# Width and charge of the quasi-saturated collector region

A bipolar transistor in quasi-saturation has a lightly doped collector divided into two parts. Next to the base, injected holes and matching electrons flood the collector; beyond them it remains an ohmic resistor. Let the collector have length $W$ and donor density $N_D$, and let it carry current density $J$ at internal bias $V$. Let $T$ be the temperature. If $k_BT/q\ll V<JW/(q\mu_nN_D)$ and the hole density at the base edge far exceeds $N_D$, the injected region has width

$$w=W-\frac{q\mu_nN_DV}{J},$$

and without recombination its stored charge per area is

$$Q=\frac{Jw^2}{4D_n}.$$

Both formulas follow from the drift-diffusion equations under the premises below.

## Premises and conventions

The transistor is an npn device, treated in one dimension and in steady state. The coordinate $x$ runs from the base edge of the collector, $x=0$, to the n$^+$ layer, $x=W$. Electrons travel towards $+x$, so the conventional current points towards $-x$. The symbol $J>0$ denotes its magnitude, and $q>0$ is the elementary charge.

1. The donors are uniform and fully ionised, and the collector is quasi-neutral: $n=p+N_D$.
2. The mobilities $\mu_n$ and $\mu_p$ are constant. Carriers are non-degenerate, so $D_n=\mu_nV_T$ and $D_p=\mu_pV_T$, with $V_T=k_BT/q$.
3. There is no recombination or generation in the collector, and the n$^+$ layer passes no hole current.
4. The internal bias $V=\varphi(W)-\varphi(0)$ is the electrostatic potential drop along the collector. Drops in the junctions, the contacts and the other layers are excluded.
5. The base supplies whatever hole density at $x=0$ the chosen $J$ and $V$ require.

Write $p_0=p(0)$ and $p_W=p(W)$.

## Step 1: the field follows from zero hole current

Without recombination or generation, steady-state continuity makes the hole current independent of $x$. It is zero at $x=W$, hence zero everywhere:

$$q\mu_ppE-qD_p\frac{dp}{dx}=0 .$$

The Einstein relation then gives

$$E=\frac{V_T}{p}\frac{dp}{dx}. \tag{1}$$

Since $E=-d\varphi/dx$, integration from $0$ to $W$ yields

$$V=-\int_0^W E\,dx=V_T\ln\frac{p_0}{p_W}. \tag{2}$$

A positive internal bias therefore means $p_0>p_W$.

## Step 2: the electron current

The electrons carry the whole current. With the sign convention above,

$$-J=q\mu_nnE+qD_n\frac{dn}{dx}.$$

Uniform doping gives $dn/dx=dp/dx$. Inserting $n=p+N_D$ and equation (1),

$$-J=qD_n\left(\frac{p+N_D}{p}+1\right)\frac{dp}{dx}
=qD_n\left(2+\frac{N_D}{p}\right)\frac{dp}{dx}. \tag{3}$$

The first term in the middle bracket is drift and the second is diffusion. They become equal when $N_D/p\to0$, which is the origin of the factor 2 in the high-injection slope.

Replacing $dp/dx$ by $pE/V_T$ gives the field in another useful form:

$$E=-\frac{J}{q\mu_n(N_D+2p)}. \tag{4}$$

Where $p\ll N_D$, this is Ohm's law for the doped collector. Where $p\gg N_D$, the injected carriers reduce the field.

## Step 3: the width

Separate the variables in equation (3) and integrate over the whole collector:

$$JW=qD_n\int_{p_W}^{p_0}\left(2+\frac{N_D}{p}\right)dp
=2qD_n(p_0-p_W)+qD_nN_D\ln\frac{p_0}{p_W}.$$

By equation (2) and $D_n=\mu_nV_T$, the last term is $q\mu_nN_DV$. Therefore

$$JW-q\mu_nN_DV=2qD_n(p_0-p_W).$$

Define $w$ by dividing the left side by $J$:

$$w=W-\frac{q\mu_nN_DV}{J}=\frac{2qD_n(p_0-p_W)}{J}. \tag{5}$$

No high-injection approximation has entered this equation. Because $p_0>p_W$, it requires $w>0$, or

$$V<V_\Omega,\qquad V_\Omega=\frac{JW}{q\mu_nN_D}.$$

Here $V_\Omega$ is the drop that the same current would produce in the uninjected, ohmic collector. For any $V$ between zero and $V_\Omega$, equations (2) and (5) fix the two boundary densities. With $r=p_W/p_0=e^{-V/V_T}$,

$$p_0=\frac{Jw}{2qD_n(1-r)},\qquad p_W=r\,p_0. \tag{6}$$

## Step 4: why $w$ is the edge of the injected region

So far $w$ is a length defined by an equation. The hole profile shows what it means. Integrating equation (3) from $0$ to a general point $x$ gives

$$Jx=2qD_n(p_0-p)+qD_nN_D\ln\frac{p_0}{p}.$$

Let $u=p/p_0$ and $\nu=N_D/p_0$. Dividing by $Jw=2qD_np_0(1-r)$ leads to

$$(1-r)\frac{x}{w}=1-u+\frac{\nu}{2}\ln\frac1u. \tag{7}$$

High injection means $\nu\to0$; take this limit at a fixed ratio $w/W<1$. Equations (5) and (6) give

$$\frac{W-w}{w}=\frac{\nu}{2}\,\frac{V/V_T}{1-e^{-V/V_T}} .$$

The left side is fixed, so the last fraction must grow without bound. This requires $V/V_T\to\infty$, and hence $r\to0$. The two sides of $x=w$ can now be examined separately.

**Inside, $0<x<w$.** Equation (7) can be written as

$$u=1-(1-r)\frac{x}{w}+\frac{\nu}{2}\ln\frac1u .$$

Since $0<u\le1$, the logarithm is non-negative and $u\ge1-x/w>0$. The logarithm thus stays bounded while its prefactor vanishes, so

$$p(x)\to p_0\left(1-\frac{x}{w}\right),\qquad p_0\to\frac{Jw}{2qD_n}. \tag{8}$$

**Outside, $w<x\le W$.** Solving equation (7) for the logarithm and using $u>0$ gives

$$u\le\exp\left\{-\frac{2}{\nu}\left[(1-r)\frac{x}{w}-1\right]\right\}.$$

As $r\to0$, the square bracket tends to the positive number $x/w-1$. Hence both $u$ and $p/N_D=u/\nu$ tend to zero. Equation (4) then gives the ohmic field magnitude $J/(q\mu_nN_D)$.

The limiting picture is a triangular hole profile of width $w$ followed by an ohmic section of length $W-w$. The ohmic field times that length equals $V$, in agreement with equation (5).

## Step 5: the stored charge

The stored charge per area is the hole charge

$$Q_{\rm tot}=q\int_0^Wp\,dx.$$

By quasi-neutrality, the excess electrons have the same charge in magnitude. Use equation (3) to change the integration variable from $x$ to $p$:

$$Q_{\rm tot}=\frac{q^2D_n}{J}\int_{p_W}^{p_0}(2p+N_D)\,dp
=\frac{q^2D_n}{J}(p_0-p_W)(p_0+p_W+N_D).$$

Equation (5) replaces $p_0-p_W$ by $Jw/(2qD_n)$. Writing $p_0+p_W=(p_0-p_W)+2p_W$ then gives

$$Q_{\rm tot}=\frac{Jw^2}{4D_n}+\frac{qw}{2}(N_D+2p_W). \tag{9}$$

The ratio of the second term to the first is

$$\frac{N_D+2p_W}{p_0-p_W}=\frac{\nu+2r}{1-r}, \tag{10}$$

which tends to zero in the high-injection limit of Step 4. The leading charge is therefore

$$\boxed{\,w=W-\frac{q\mu_nN_DV}{J},\qquad Q=\frac{Jw^2}{4D_n}\,} \tag{11}$$

The area of the triangle in equation (8) gives the same result: $Q=qp_0w/2=Jw^2/(4D_n)$.

Two consequences follow directly. The charge divided by the current is the time

$$\tau_w=\frac{Q}{J}=\frac{w^2}{4D_n}.$$

Expressed through the bias, the charge is

$$Q=\frac{JW^2}{4D_n}\left(1-\frac{V}{V_\Omega}\right)^2,$$

so at fixed current a lower internal bias means a wider injected region and more stored charge.

## Numerical illustration: a 4H-SiC transistor in hard base drive

Consider a model collector for a 4H-SiC BJT with a blocking rating of 10 kV. The rating identifies the device and does not enter the on-state formulas. The assumed collector length is $W=$ 100 µm, the assumed ionised donor density is $N_D=$ 6 × 10¹⁴ cm$^{-3}$, and the assumed electron mobility is $\mu_n=$ 900 cm$^2$ V$^{-1}$ s$^{-1}$. The results belong to this model.

The operating point is $T=$ 300 K, $J=$ 100 A cm$^{-2}$ and $V=$ 4 V. Hard base drive enters through premise 5: the base supplies the hole density required at this point.

**Check the bias condition.** The ohmic drop over the full collector would be $V_\Omega=$ 11.6 V. The internal bias is smaller, so the collector is quasi-saturated.

**Find the width.** The ohmic section has length $q\mu_nN_DV/J=$ 34.6 µm. The injected region occupies the remaining

$w=$ 65.4 µm.

**Check high injection.** The Einstein relation gives $D_n=$ 23.3 cm$^2$ s$^{-1}$. Equation (6) then gives $p_0=$ 8.77 × 10¹⁶ cm$^{-3}$, which is 146 times the donor density. At $x=w$, equation (7) gives a hole density of 1.4 % of $p_0$, so the edge of the region is slightly rounded.

The internal bias $V$ is 2, 4 or 8 V in the plotted hole profiles from equation (7), with $J=$ 100 A cm$^{-2}$, $T=$ 300 K, $W=$ 100 µm, $N_D=$ 6 × 10¹⁴ cm$^{-3}$ and $\mu_n=$ 900 cm$^2$ V$^{-1}$ s$^{-1}$ held fixed. Each profile is nearly a triangle, and all three fall with almost the same slope. A higher bias moves the foot of the triangle towards the base and shrinks the area beneath it, which is proportional to the stored charge.

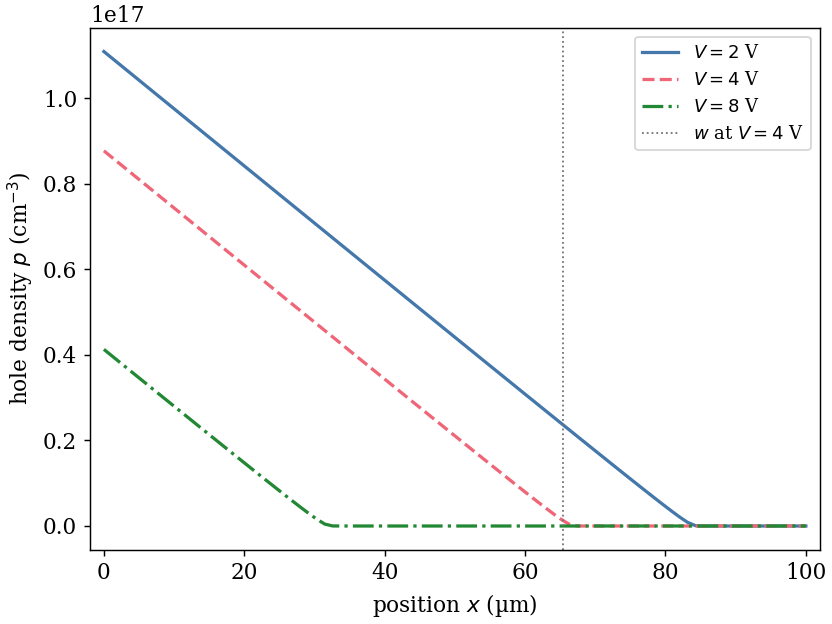

**Find the charge.** Equation (11) gives

$Q=$ 4.59 × 10⁻⁵ C cm$^{-2}$.

The second term of equation (9) adds 0.68 % to this value. The corresponding time is $\tau_w=Q/J=$ 459 ns.